# Trap-limited carrier range in a quantum-dot film

A carrier in an unbiased quantum-dot film hops from dot to dot until it lands on a dot that holds a trap. Its **range** is the root-mean-square (rms) straight-line distance between its starting point and its point of capture. We find the range for a small trap fraction by relating it to the number of hops, relating the number of hops to the number of different dots visited, and calculating how fast a random walk finds new dots.

## Premises and notation

1. **Lattice.** The dots occupy the sites of an unbounded simple cubic lattice. The spacing $a$ is the centre-to-centre distance of neighbouring dots.
2. **Hopping.** A single carrier hops in each of the six nearest-neighbour directions at the same constant rate $w>0$, whether or not the target dot is a trap. Hops in the six directions are independent Poisson processes.
3. **Traps.** The carrier starts at the origin, which is free of traps. Every other dot is a trap with probability $f$, where $0<f<1$, independently of the other dots and of the hopping. The traps stay in place.
4. **Capture.** The first arrival at a trap ends the carrier's motion. There is no release and no other loss.

By premise 2, successive hop directions are independent and each has probability $1/6$. The waiting times between hops have mean $1/(6w)$ and are independent of one another and of the directions.

Write $\mathbf d_n$ for the vector of hop $n$, so that $|\mathbf d_n|=a$ and $\langle\mathbf d_n\rangle=0$. The position after $n$ hops is $\mathbf r_n=\mathbf d_1+\dots+\mathbf d_n$. We let this path continue for ever, regardless of the traps, and define $N$ as the number of the first hop that ends on a trap. The path is then independent of the trap arrangement, and the carrier follows it up to hop $N$.

Angle brackets and probabilities $P$ refer to the hopping and the trap arrangement together. The range $\ell$ is defined by

$$\ell^2=\langle|\mathbf r_N|^2\rangle .$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $f\to0$.

## Step 1. From distance to number of hops

> **Predict.** For a fixed number $n$ of independent hops, the cross terms in $|\mathbf r_n|^2$ average to zero and $\langle|\mathbf r_n|^2\rangle=na^2$. The number $N$, however, depends on the path. May we still replace $n$ by $\langle N\rangle$?

We may, because whether a hop takes place is decided before its direction is drawn. Let $\chi_n=1$ if $N\ge n$ and $\chi_n=0$ otherwise. Then

$$\mathbf r_N=\sum_{n\ge1}\chi_n\mathbf d_n,\qquad N=\sum_{n\ge1}\chi_n .$$

The value of $\chi_n$ is fixed by the traps and the first $n-1$ hops. For $m<n$, the vector $\chi_m\chi_n\mathbf d_m$ is therefore independent of $\mathbf d_n$, and

$$\langle\chi_m\chi_n\,\mathbf d_m\cdot\mathbf d_n\rangle=\langle\chi_m\chi_n\mathbf d_m\rangle\cdot\langle\mathbf d_n\rangle=0 .$$

Each diagonal term equals $a^2\langle\chi_n\rangle$. If $\langle N\rangle$ is finite, as Step 7 will show, the diagonal terms have a finite sum. The series for $\mathbf r_N$ then converges in mean square, and we can square and average it term by term:

$$\ell^2=a^2\sum_{n\ge1}\langle\chi_n\rangle=a^2\langle N\rangle .\tag{1}$$

## Step 2. Count dots before counting hops

> **Predict.** One dot in $1/f$ is a trap. Is the mean number of hops before capture $1/f$, more than that, or less?

It is more. A carrier that returns to a dot it has already visited finds that dot free of traps again, so the hop gives no chance of capture.

Number the dots other than the origin $1,2,3,\dots$ in the order of their first visits. Let $T_k$ be the number of the hop that first reaches dot $k$, and let $S_n$ be the number of different dots, the origin excluded, reached in the first $n$ hops. These definitions give

$$T_k\le n\quad\Longleftrightarrow\quad S_n\ge k .\tag{2}$$

Every $T_k$ has a finite mean. To see this, cut the path into consecutive blocks of $k$ hops. A block runs straight along $+x$ with probability $6^{-k}$, and such a block contains $k+1$ different dots, at least $k$ of which differ from the origin. The first straight block has mean number $6^k$, so $\langle T_k\rangle\le k\,6^k$.

Now let $K$ be the number of the first dot in our list that is a trap. For any given path, premise 3 makes each listed dot an independent trial, so

$$P(K=k)=f(1-f)^{k-1},\qquad \langle K\rangle=\sum_{k\ge1}kf(1-f)^{k-1}=\frac1f .\tag{3}$$

The sum follows by differentiating the geometric series. Because this distribution is the same for every path, $K$ is independent of the path. Capture occurs at hop $N=T_K$, and hence

$$\langle N\rangle=\sum_{k\ge1}f(1-f)^{k-1}\langle T_k\rangle .\tag{4}$$

Equation (4) separates the two kinds of randomness: the traps enter through the weights, and $\langle T_k\rangle$ is a property of the walk without traps.

## Step 3. The chance that a hop finds a new dot

> **Predict.** The first hop finds a new dot with certainty. The second does so with probability $5/6$, since one direction in six undoes the first hop. What familiar event has the same probability as "hop $n$ finds a new dot"? Try reading the path backwards.

Hop $n$ finds a new dot when $\mathbf r_n$ differs from all of $\mathbf r_{n-1},\dots,\mathbf r_0$. That is, none of the sums

$$\mathbf d_n,\qquad \mathbf d_n+\mathbf d_{n-1},\qquad\dots,\qquad \mathbf d_n+\dots+\mathbf d_1$$

is zero. The hops are independent and identically distributed, so reversing their order leaves every probability unchanged. After reversal these sums are $\mathbf r_1,\dots,\mathbf r_n$. The probability of finding a new dot at hop $n$ thus equals the probability $q_n$ that a walk has **not returned to its origin** within $n$ hops.

The sequence $q_n$ cannot increase and is bounded below by zero. It therefore has a limit $\gamma$, the probability of never returning, which we call the escape probability. Adding the chances of a new dot over all hops gives $\langle S_n\rangle=q_1+\dots+q_n$. The running average of a convergent sequence has the same limit as the sequence, so

$$\lim_{n\to\infty}\frac{\langle S_n\rangle}{n}=\gamma .\tag{5}$$

## Step 4. The escape probability

> **Predict.** Let $G$ be the mean number of visits that the endless path pays to the origin, with the start counted as one visit. How is $G$ related to $\gamma$?

After each visit the walk starts afresh and comes back with probability $1-\gamma$. It makes at least $j$ visits with probability $(1-\gamma)^{j-1}$, so

$$G=\sum_{j\ge1}(1-\gamma)^{j-1}=\frac1\gamma .\tag{6}$$

A finite $G$ is therefore equivalent to a positive escape probability.

We calculate $G$ by finding the mean total time spent at the origin in two ways. Each visit lasts $1/(6w)$ on average, independently of the directions, so this time is $G/(6w)$. It is also the time integral of the probability $P_0(t)$ that the walk is at the origin at time $t$.

By premise 2, the numbers of hops along $+x$ and along $-x$ up to time $t$ are independent Poisson variables, each with mean $wt$. The $x$ coordinate is zero when these numbers are equal, which has probability

$$\sum_{j\ge0}\left[e^{-wt}\frac{(wt)^j}{j!}\right]^2=e^{-2wt}I_0(2wt).$$

Here $I_0(u)=\sum_{j\ge0}(u/2)^{2j}/(j!)^2$ is the modified Bessel function of order zero. The three coordinates move independently, so $P_0(t)$ is the cube of this expression. Equating the two forms of the time at the origin and substituting $u=2wt$ gives

$$G=6w\int_0^\infty P_0(t)\,dt=3\int_0^\infty\left[e^{-u}I_0(u)\right]^3du .\tag{7}$$

> **Predict.** For large $u$, the function $e^{-u}I_0(u)$ approaches $(2\pi u)^{-1/2}$ asymptotically. Does the integral converge?

The integrand falls as $u^{-3/2}$, so it converges and $\gamma>0$. Numerical integration gives $G$ = 1.5164, and equation (6) gives $\gamma$ = 0.6595. The walk returns to its origin with probability 0.3405. The rate $w$ has cancelled from all three numbers.

## Step 5. From the average path to a single path

> **Predict.** Equation (5) says that the mean number of new dots per hop tends to $\gamma$. Is that enough to conclude that finding $k$ dots takes about $k/\gamma$ hops?

It is not, because a mean could hide a mixture of fast and slow explorers. We must show that $X_n=S_n/n$ concentrates around $\gamma$.

Fix $\delta>0$. By equation (5) we can choose a block length $m$ with $\langle S_m\rangle/m<\gamma+\delta$. Cover the first $n$ hops with $j=\lceil n/m\rceil$ consecutive blocks of $m$ hops, where $\lceil\cdot\rceil$ means rounding up. Let $B_i$ count the different dots reached in block $i$, excluding the dot where that block starts. The $B_i$ depend on separate hops, so they are independent, and each is distributed as $S_m$.

A dot that is new to the whole path is also new to its own block. Therefore

$$S_n\le B_1+\dots+B_j .$$

By the weak law of large numbers for independent, identically distributed, bounded variables, the right side divided by $n$ tends in probability to $\langle S_m\rangle/m$. It follows that $P(X_n>\gamma+2\delta)\to0$.

This controls upward deviations. Write $y_+$ for the larger of $y$ and zero. Since $X_n\le1$,

$$\langle(X_n-\gamma)_+\rangle\le2\delta+P(X_n>\gamma+2\delta).$$

As $\delta$ is arbitrary, the left side tends to zero. The identity $|y|=2y_+-y$ now brings in the downward deviations:

$$\langle|X_n-\gamma|\rangle=2\langle(X_n-\gamma)_+\rangle-\left(\langle X_n\rangle-\gamma\right)\to0 ,$$

where the last bracket vanishes by equation (5). Markov's inequality, $P(Y\ge\delta)\le\langle Y\rangle/\delta$ for a non-negative variable $Y$, then gives

$$P\left(\left|\frac{S_n}{n}-\gamma\right|\ge\delta\right)\to0\quad\text{for every }\delta>0 .\tag{8}$$

## Step 6. The mean number of hops per new dot

> **Predict.** Use equations (2) and (8) to guess the limit of $\langle T_k\rangle/k$. Which bound needs more care, the lower or the upper?

The limit is $1/\gamma=G$. The upper bound needs more care, because rare paths with very large $T_k$ could contribute to the mean. Fix $\varepsilon$ between 0 and 1.

**Lower bound.** Let $m_-$ be $(1-\varepsilon)Gk$ rounded down. As $k\to\infty$, the ratio $k/m_-$ tends to $\gamma/(1-\varepsilon)$, which exceeds $\gamma$. By equation (8), the probability of finding $k$ dots within $m_-$ hops tends to zero. Equation (2) turns this into $P(T_k>m_-)\to1$. Since $T_k$ is non-negative,

$$\langle T_k\rangle\ge m_-\,P(T_k>m_-).$$

**Upper bound.** Let $m_+$ be $(1+\varepsilon)Gk$ rounded up. Now $k/m_+$ tends to a value below $\gamma$, so $p_k=P(S_{m_+}\ge k)$ tends to 1. Cut the path into blocks of $m_+$ hops, and call a block successful if it reaches at least $k$ different dots besides its starting dot. Blocks succeed independently with probability $p_k$, so the first successful block has mean number $1/p_k$. By the end of that block the path contains at least $k+1$ different dots, and hop $T_k$ has taken place. Hence

$$\langle T_k\rangle\le\frac{m_+}{p_k}.$$

Divided by $k$, the two bounds tend to $(1-\varepsilon)G$ and $(1+\varepsilon)G$. Since $\varepsilon$ is arbitrary,

$$\lim_{k\to\infty}\frac{\langle T_k\rangle}{k}=G .\tag{9}$$

## Step 7. The range

> **Predict.** The carrier tests $1/f$ dots on average, and on a long walk each new dot costs $G$ hops. Write down $\langle N\rangle$ and $\ell$. Where does the smallness of $f$ enter?

It enters by moving the weight in equation (4) to large $k$, where equation (9) applies. Write $\langle T_k\rangle=(G+\eta_k)k$. The numbers $\eta_k$ are finite by Step 2 and tend to zero by equation (9), so they are bounded. Multiplying equation (4) by $f$ gives

$$f\langle N\rangle=G+\sum_{k\ge1}f^2k(1-f)^{k-1}\eta_k ,$$

because the weights $f^2k(1-f)^{k-1}$ add up to 1 by equation (3). The sum is bounded, so $\langle N\rangle$ is finite for every allowed $f$, as Step 1 required.

Given $\delta>0$, choose $k_0$ such that $|\eta_k|<\delta$ for all $k>k_0$. Splitting the sum at $k_0$ gives

$$|f\langle N\rangle-G|\le f^2\sum_{k=1}^{k_0}k|\eta_k|+\delta .$$

The finite sum does not depend on $f$, so the first term vanishes as $f\to0$. As $\delta$ is arbitrary, $\langle N\rangle\simeq G/f$. Equation (1) then yields the result, valid under premises 1–4 in the limit of small trap fraction:

$$\boxed{\;\ell\simeq a\sqrt{\frac Gf}=\frac{a}{\sqrt{\gamma f}}\;}\tag{10}$$

The coefficient $\gamma$, which rounds to 0.66, is the escape probability of the simple cubic lattice. Counting every hop as a fresh trial would have given $a/\sqrt f$. Repeat visits lengthen the range by the factor $\sqrt G$ = 1.23.

## Step 8. Hopping rate, lifetime and diffusion length

> **Predict.** Double $w$ at fixed $a$ and $f$. What happens to the diffusion coefficient, the time to capture and the range?

The capture point is determined by the sequence of directions and by the traps. Neither has a distribution that contains $w$, so the range is independent of the hopping rate at every allowed $f$.

The time to capture is the sum of $N$ waiting times that are independent of $N$. Its mean is

$$\tau=\frac{\langle N\rangle}{6w}\simeq\frac{G}{6wf}.\tag{11}$$

Without traps, the carrier makes $6wt$ hops on average in a time $t$, so its mean-square displacement is $6wa^2t$. Defining the diffusion coefficient $D$ by setting this equal to $6Dt$ gives $D=wa^2$. Doubling $w$ thus doubles $D$ and halves $\tau$.

We define the diffusion length as $L_D=\sqrt{D\tau}$ and write $\ell_z$ for the rms displacement at capture along one cube axis. Equations (1) and (11) give $D\tau=\ell^2/6$. By cubic symmetry, each axis carries one third of $\ell^2$. Hence

$$L_D=\frac{\ell}{\sqrt6},\qquad \ell_z=\frac{\ell}{\sqrt3}.\tag{12}$$

## Numerical illustration: a PbS dot film

Model the PbS dot absorber of an infrared imager on a silicon readout by premises 1–4, with spacing $a$ = 4 nm and trap fraction $f$ = 0.001. The unbounded cubic lattice and the rules for hopping and capture are assumptions, so the following values belong to the model. They are evaluated from the small-$f$ forms (10) and (11).

> **Predict.** Estimate the number of hops and the range before reading on.

The carrier tests on average $1/f$ = 1000 different dots and takes $G/f$ = 1520 hops to do so. Equation (10) gives a range of

$\ell$ = **156 nm**,

or 38.9 dot spacings. By equation (12), the rms displacement along a cube axis, which we take as the film normal, is $\ell_z$ = 89.9 nm, and the diffusion length is $L_D$ = 63.6 nm.

Two assumed hopping rates give the following values.

| Assumed $w$ (ns$^{-1}$) | $D$ (cm$^2$/s) | $\tau$ (ns) | $\ell=\sqrt{6D\tau}$ (nm) |
|---|---|---|---|
| 0.1 | 1.60 × 10⁻⁵ | 2530 | 156 |
| 10 | 0.00160 | 25.3 | 156 |

> **Predict.** Suppose $\ell_z$ is to reach an assumed target of 300 nm at the same spacing. Which parameter must change, and by how much?

The hopping rate has cancelled, so the trap fraction must change. Solving equations (10) and (12) for it gives $f\simeq Ga^2/(3\ell_z^2)$. The target requires $f$ = 8.99 × 10⁻⁵, lower than the starting value by a factor of 11.1.

A common slope of $-1/2$ on logarithmic axes makes the three curves in the figure parallel, so doubling any of these distances takes a trap fraction four times smaller. The curves show the small-$f$ forms of $\ell$ and $\ell_z$ against $f$ at $a$ = 4 nm, together with the estimate $a/\sqrt f$, which ignores repeat visits and lies below $\ell$ by the factor $\sqrt G$ = 1.23. The curve for $\ell_z$ crosses the target of 300 nm at the marked trap fraction $f$ = 8.99 × 10⁻⁵.

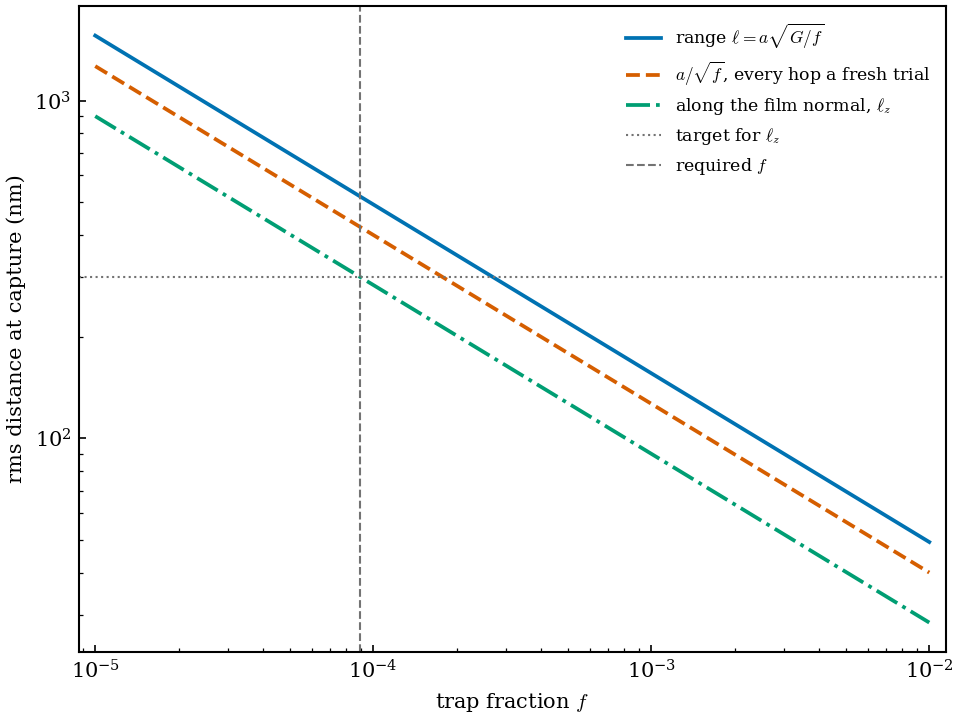

